# Margin comments on the dipole elements and oscillator strengths of the infinite square well

**The lines under comment.** An electron of constant effective mass $m^*$ moves between two hard walls a distance $L$ apart. Its subbands are numbered $n, m = 1, 2, 3, \dots$ For $n+m$ odd,

$$|z_{nm}| = \frac{8L}{\pi^2}\,\frac{nm}{(m^2-n^2)^2}, \qquad f_{nm} = \frac{2m^*}{\hbar^2}(E_m-E_n)\,|z_{nm}|^2 = \frac{64}{\pi^2}\,\frac{n^2m^2}{(m^2-n^2)^3}.$$

For $n+m$ even and $n \neq m$, both quantities are zero. In $f_{nm}$ the first index is the initial subband and the second the final one, so absorption has $f_{nm}>0$.

## Comment 1. "An electron in the well": why one dimension is enough

The premises are these.

- The electrons are independent and belong to a single parabolic band with one constant mass $m^*$ for all directions.
- The potential is zero for $0<z<L$ and infinite elsewhere.
- In the plane of the well, with position $\boldsymbol\rho$ and area $A$, periodic boundary conditions hold.

The Hamiltonian is then a sum of a part in $z$ and a part in $\boldsymbol\rho$, and its eigenstates are products,

$$\Psi_{n\mathbf k} = \psi_n(z)\,\frac{e^{i\mathbf k\cdot\boldsymbol\rho}}{\sqrt A}, \qquad E_{n\mathbf k} = E_n + \frac{\hbar^2k^2}{2m^*}.$$

The operator $z$ does not act on $\boldsymbol\rho$, so the plane waves contribute their overlap:

$$\langle\Psi_{m\mathbf k'}|z|\Psi_{n\mathbf k}\rangle = z_{mn}\,\delta_{\mathbf k'\mathbf k}, \qquad z_{mn} = \int_0^L \psi_m\, z\,\psi_n\,dz .$$

The wave vector $\mathbf k$ is therefore conserved. The in-plane kinetic energy is the same before and after the transition, and the energy difference is $E_m-E_n$ for every $\mathbf k$.

The in-plane momentum behaves differently. Its matrix element is $\hbar\mathbf k\,\delta_{\mathbf k'\mathbf k}\,\delta_{mn}$, because $\psi_m$ and $\psi_n$ are orthogonal. It vanishes between different subbands. A spatially uniform field that couples through $\mathbf e\cdot\mathbf p$, with $\mathbf e$ its polarisation vector, thus connects two subbands through the component $e_z$.

## Comment 2. "The states are sines": where the integers come from

Inside the well the equation is $-(\hbar^2/2m^*)\psi'' = E\psi$, with $\psi(0)=\psi(L)=0$. Multiply by a real $\psi$ and integrate by parts. The wall terms vanish, which leaves

$$E\int_0^L\psi^2\,dz = \frac{\hbar^2}{2m^*}\int_0^L(\psi')^2\,dz .$$

The right side is positive: if $\psi'$ were zero throughout, $\psi$ would be constant and, by the wall condition, zero. Hence $E>0$, and one may write $E=\hbar^2\kappa^2/2m^*$ with $\kappa>0$.

The general solution is $a\sin\kappa z+b\cos\kappa z$. The wall at $z=0$ requires $b=0$, and the wall at $z=L$ requires $\kappa L=n\pi$ with $n$ a positive integer. Since $\int_0^L\sin^2(n\pi z/L)\,dz=L/2$, the normalised states and their energies are

$$\psi_n=\sqrt{\frac2L}\,\sin\frac{n\pi z}{L}, \qquad E_n=\frac{\hbar^2\pi^2n^2}{2m^*L^2}.$$

## Comment 3. "The matrix element of $z$": measured from where?

Shift the origin, so that $z$ becomes $z+c$. The matrix element changes by $c\int_0^L\psi_n\psi_m\,dz=c\,\delta_{nm}$. For $n\neq m$ this change is zero, and the transition element does not depend on the origin. The diagonal element does depend on it. With the origin at the left wall, Comment 4 gives $z_{nn}=L/2$.

## Comment 4. "Integration gives": the integral in full

Insert the states and use $2\sin\alpha\sin\beta=\cos(\alpha-\beta)-\cos(\alpha+\beta)$:

$$z_{nm}=\frac2L\int_0^Lz\,\sin\frac{n\pi z}{L}\,\sin\frac{m\pi z}{L}\,dz=\frac1L\left(I_{m-n}-I_{m+n}\right),\qquad I_k=\int_0^Lz\cos\frac{k\pi z}{L}\,dz .$$

For an integer $k\neq0$, integrate by parts:

$$I_k=\left[\frac{L}{k\pi}\,z\sin\frac{k\pi z}{L}\right]_0^L-\frac{L}{k\pi}\int_0^L\sin\frac{k\pi z}{L}\,dz .$$

The bracket vanishes at both ends. The remaining integral gives

$$I_k=\frac{L^2}{k^2\pi^2}\left[(-1)^k-1\right].$$

This is zero for even $k$ and $-2L^2/(k^2\pi^2)$ for odd $k$.

The integers $m-n$ and $m+n$ differ by $2n$, so they are both even or both odd. If they are even and $n\neq m$, both integrals vanish and $z_{nm}=0$. If they are odd,

$$z_{nm}=-\frac{2L}{\pi^2}\left[\frac1{(m-n)^2}-\frac1{(m+n)^2}\right].$$

Over the common denominator $(m-n)^2(m+n)^2=(m^2-n^2)^2$, the numerator of the bracket is $(m+n)^2-(m-n)^2=4mn$. Therefore

$$z_{nm}=-\frac{8L}{\pi^2}\,\frac{nm}{(m^2-n^2)^2}\qquad(n+m\ \text{odd}).$$

The case $n=m$ has to be taken separately, because the division by $k=m-n$ is then not allowed. Directly, $I_0=L^2/2$ and $I_{2n}=0$, so $z_{nn}=L/2$.

For the lowest pair the formula gives $|z_{12}|=16L/(9\pi^2)$, which is 0.180 $L$.

## Comment 5. "By parity": the selection rule without the integral

Reflect the well about its midplane, $z\to L-z$. Since $\sin(n\pi-x)=-(-1)^n\sin x$,

$$\psi_n(L-z)=(-1)^{n+1}\psi_n(z).$$

By Comment 3, $z$ may be replaced by $s=z-L/2$ when $n\neq m$. Under the reflection $s$ changes sign, and the product $\psi_n\psi_m$ acquires the factor $(-1)^{n+m}$. The value of the integral is unchanged by the substitution, so

$$z_{nm}=-(-1)^{n+m}z_{nm}.$$

For $n+m$ even this reads $z_{nm}=-z_{nm}$, which forces zero. For $n+m$ odd it is an identity and places no condition on $z_{nm}$. That the element is then nonzero follows from the formula of Comment 4, not from parity.

The curve for $s\psi_1\psi_2$ is nowhere positive and its two halves add, whereas $s\psi_1\psi_3$ takes opposite values at mirror points and its halves cancel. Both integrands are plotted across the well against $z/L$; they are dimensionless and the same for every width $L$.

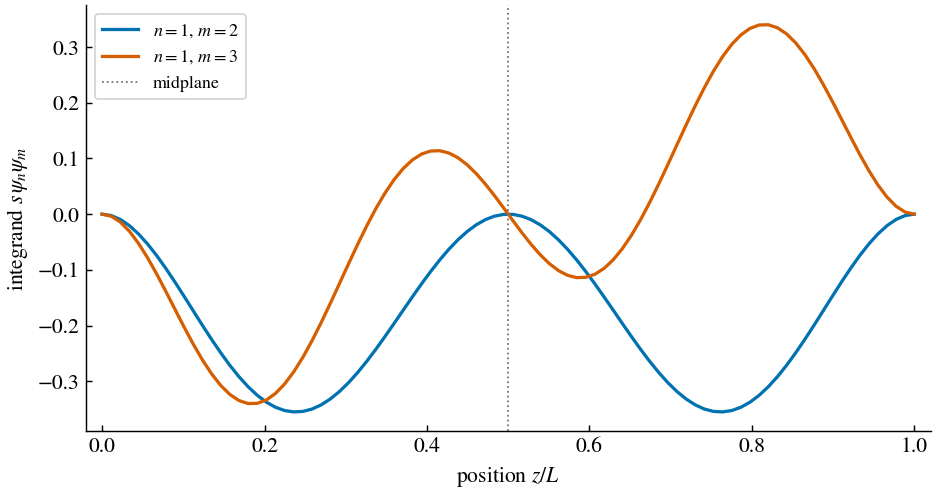

## Comment 6. "$|z_{nm}|$": why the bars are there

With the sines of Comment 2 the element is negative. Replacing $\psi_m$ by $-\psi_m$ gives an equally valid eigenstate and reverses the sign of $z_{nm}$. The modulus does not depend on this choice.

The negative sign can be checked on a superposition. In the state $(\psi_1+\psi_2)/\sqrt2$ the mean position is

$$\tfrac12\left(z_{11}+z_{22}+2z_{12}\right)=\frac L2+z_{12}.$$

In the left half of the well both sines are positive and add. In the right half $\psi_2$ is negative and the two partly cancel. The mean position must lie left of the middle, which requires $z_{12}<0$.

## Comment 7. "Hence $f_{nm}$": the cancellation of mass and width

The energy difference is

$$E_m-E_n=\frac{\hbar^2\pi^2}{2m^*L^2}\,(m^2-n^2).$$

Multiply by $2m^*/\hbar^2$ and by the square of the dipole element:

$$f_{nm}=\frac{\pi^2(m^2-n^2)}{L^2}\cdot\frac{64L^2}{\pi^4}\,\frac{n^2m^2}{(m^2-n^2)^4}=\frac{64}{\pi^2}\,\frac{n^2m^2}{(m^2-n^2)^3}.$$

The factor $L^2$ in $|z_{nm}|^2$ cancels the $1/L^2$ of the energies, and $m^*$ cancels as well. The oscillator strength depends on the two integers and on nothing else in the model. For transitions from the ground subband,

$$f_{12}=\frac{256}{27\pi^2},\qquad f_{14}=\frac{64}{\pi^2}\,\frac{4^2}{15^3},$$

which are 0.961 and 0.0307.

## Comment 8. "Equivalently, with the momentum": is the commutator safe at a hard wall?

Let $H$ be the Hamiltonian in $z$. To apply $H$ to the function $z\psi_n$ and then move it onto $\psi_m$, one needs both functions to vanish at the walls. They do, since $\psi_n$ and $\psi_m$ vanish there. The boundary terms of the two integrations by parts are then zero, and

$$\int_0^L\psi_m(H-E_n)(z\psi_n)\,dz=(E_m-E_n)\,z_{mn}.$$

On the other hand, $(z\psi_n)''=2\psi_n'+z\psi_n''$. The second term is cancelled by $E_n$, which leaves

$$(H-E_n)(z\psi_n)=-\frac{\hbar^2}{m^*}\,\psi_n'.$$

With $p=-i\hbar\,d/dz$, comparison gives

$$(E_m-E_n)\,z_{mn}=-\frac{\hbar^2}{m^*}\int_0^L\psi_m\psi_n'\,dz=-\frac{i\hbar}{m^*}\,p_{mn}.$$

This offers a second route to the dipole element. Use $2\sin\alpha\cos\beta=\sin(\alpha+\beta)+\sin(\alpha-\beta)$ and note that $\int_0^L\sin(k\pi z/L)\,dz=2L/(k\pi)$ for odd $k$. For $n+m$ odd,

$$\int_0^L\psi_m\psi_n'\,dz=\frac{2n\pi}{L^2}\cdot\frac L\pi\left[\frac1{m+n}+\frac1{m-n}\right]=\frac{4mn}{L\,(m^2-n^2)}.$$

Multiplying by $-\hbar^2/m^*$ and dividing by $E_m-E_n$ restores $z_{mn}=-8L\,nm/[\pi^2(m^2-n^2)^2]$, with the same sign as in Comment 4. The definition of $f_{nm}$ may accordingly be written as $f_{nm}=2|p_{mn}|^2/[m^*(E_m-E_n)]$.

## Comment 9. "The strengths add up to one": a proof that respects the walls

Put $\varphi=z\psi_n$. The sines form a complete orthonormal set on $0<z<L$, and the expansion coefficients of $\varphi$ are $z_{mn}$. By the first equation of Comment 8, those of $(H-E_n)\varphi$ are $(E_m-E_n)z_{mn}$. Parseval's theorem for these two square-integrable functions gives

$$\sum_m(E_m-E_n)\,|z_{mn}|^2=\int_0^L\varphi\,(H-E_n)\varphi\,dz=-\frac{\hbar^2}{m^*}\int_0^Lz\,\psi_n\psi_n'\,dz .$$

Since $\psi_n\psi_n'=\tfrac12(\psi_n^2)'$, one more integration by parts yields

$$-\frac{\hbar^2}{2m^*}\left[z\psi_n^2\right]_0^L+\frac{\hbar^2}{2m^*}\int_0^L\psi_n^2\,dz=\frac{\hbar^2}{2m^*}.$$

The wall term is zero and the last integral is one. Multiplication by $2m^*/\hbar^2$ gives the sum rule

$$\sum_{m\neq n}f_{nm}=1 .$$

The term $m=n$ may be left out because its energy difference is zero.

## Comment 10. "The first transition takes nearly everything": how the rest is shared

From the ground subband every allowed $f_{1m}$ is positive, so by the sum rule none can exceed one. Their order follows from the identity

$$f_{1m}=\frac{64}{\pi^2}\,\frac{m^2}{(m^2-1)^3}=\frac{64}{\pi^2}\left[\frac1{(m^2-1)^2}+\frac1{(m^2-1)^3}\right].$$

Both terms in the bracket fall as $m$ grows. The transition to $m=2$ is therefore the strongest, and for large $m$ the strengths fall as $64/(\pi^2m^4)$. After $f_{12}$ a share of 0.0393 remains for all higher subbands. Of this, $f_{14}$ takes 0.0307, and 0.00858 is left for $m=6,8,\dots$

## Comment 11. "An oscillator strength above one": no contradiction

Exchanging the indices reverses the energy difference and leaves $|z_{nm}|$ unchanged, so $f_{mn}=-f_{nm}$. A sum that starts from an excited subband contains negative terms for the downward transitions, and the upward ones must add up to more than one.

For $n=2$ the downward term is $f_{21}=-f_{12}$, or −0.961. The next upward term is

$$f_{23}=\frac{64}{\pi^2}\,\frac{2^2\cdot3^2}{5^3},$$

which is 1.87. Together they give 0.907, and the transitions to $m=5,7,\dots$ supply the remainder of the sum, 0.0931.

## Comment 12. "The oscillator strength": with which mass?

The definition used here contains $m^*$, and this choice makes the sum equal to one. If the free-electron mass $m_e$ is put in its place, with the same energies and dipole elements, every strength is multiplied by $m_e/m^*$:

$$\tilde f_{nm}=\frac{2m_e}{\hbar^2}(E_m-E_n)\,|z_{nm}|^2=\frac{m_e}{m^*}\,f_{nm},\qquad\sum_{m\neq n}\tilde f_{nm}=\frac{m_e}{m^*}.$$

The quantity $\tilde f_{nm}$ depends on the effective mass, whereas $f_{nm}$ does not. A quoted strength has a definite meaning once the mass in its definition is named.

## Comment 13. "For example": an InGaAs well of 8 nm

Take an In$_x$Ga$_{1-x}$As well with $x$ = 0.53 and width $L$ = 8 nm between AlAsSb barriers. The model replaces the barriers by hard walls and gives the electron an assumed constant mass $m^*$ = 0.04 $m_e$. The energies below are those of this model.

**Dipole element.** From Comment 4, $|z_{12}|=16L/(9\pi^2)$ = 1.44 nm. The mass does not enter.

**Transition energy.** From Comment 7 with $m^2-n^2=3$, $E_2-E_1=3\hbar^2\pi^2/(2m^*L^2)$ = 441 meV. A photon of this energy has the vacuum wavelength $hc/(E_2-E_1)$ = 2810 nm.

**Oscillator strength.** Inserting these dimensional values into the definition gives

$$f_{12}=\frac{2m^*}{\hbar^2}(E_2-E_1)\,|z_{12}|^2,$$

that is, 0.961, in agreement with $256/(27\pi^2)$. With the free-electron mass in the definition, the same transition has $\tilde f_{12}$ = 24.0.

**The next allowed transition.** For $1\to4$ the dipole element is $|z_{14}|=32L/(15^2\pi^2)$ = 0.115 nm and the strength is $f_{14}$ = 0.0307. The energy difference is five times that of $1\to2$, but the squared dipole element is smaller by the factor 0.00640, and the product of the two factors is the ratio $f_{14}/f_{12}$ = 0.0320.